Sampling a smooth band maximum on a $k$-mesh is familiar: the largest sample lies at or below the true maximum, and the miss depends on where the mesh happens to fall. Both features carry over to the closure of an oxide film modelled as equal discs growing from 100 random seeds in a periodic 100 nm cell. Here the sampled function is $d$, the distance to the nearest seed. Its maximum $R$ is the radius at which the last bare point closes, and its largest value on a grid of spacing $h$ is $d_h$. Each shaded patch below is what remains bare when the disc radius $r$ equals one grid's $d_h$, so that grid's last sample sits on the patch's edge.

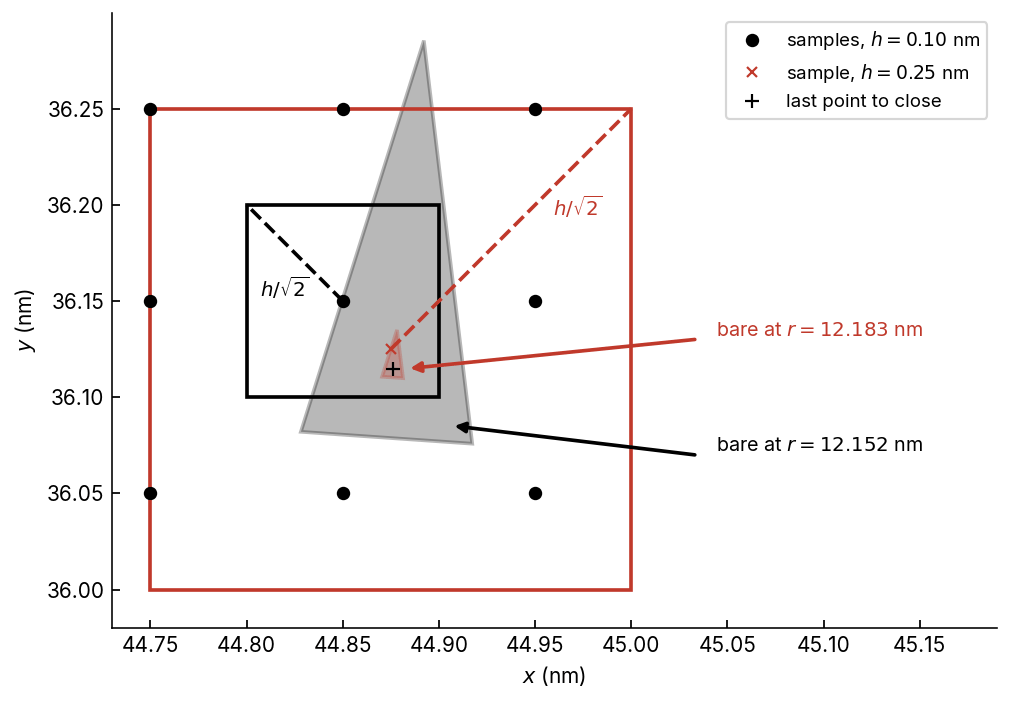

What changes is the shape of the summit. Around a parabolic band maximum, the contours are ellipses whose width grows as the square root of the depth below the top. Here three discs close in from three sides, leaving a nearly straight-edged triangle whose size grows in proportion to the depth. The summit is the tip of a cone.

The patches let you test this. Measure their heights along $y$ and call the ratio, grey to red, $k$. Linear scaling gives

$$\frac{R-12.152}{R-12.183}=k,\qquad R=12.183+\frac{0.031}{k-1}\ \text{nm}.$$

Your ratio should put $R$ near 12.187 nm. A parabolic summit would require $k^2$ in place of $k$, giving less than 12.184 nm. The exact value, the radius of the empty circle through the three surrounding seeds, is 12.188 nm.

The spacing therefore plays a different role. Halving $h$ quarters the worst-case error at a smooth maximum, but only halves it at this tip. In return, $d$ never changes faster than the distance moved, so the dashed half-diagonals give a guarantee without any knowledge of curvature:

$$d_h\le R\le d_h+\frac{h}{\sqrt2}.$$

Going from the red grid to the black one lowers $d_h$, yet it pulls the upper bound down from 12.360 to 12.222 nm.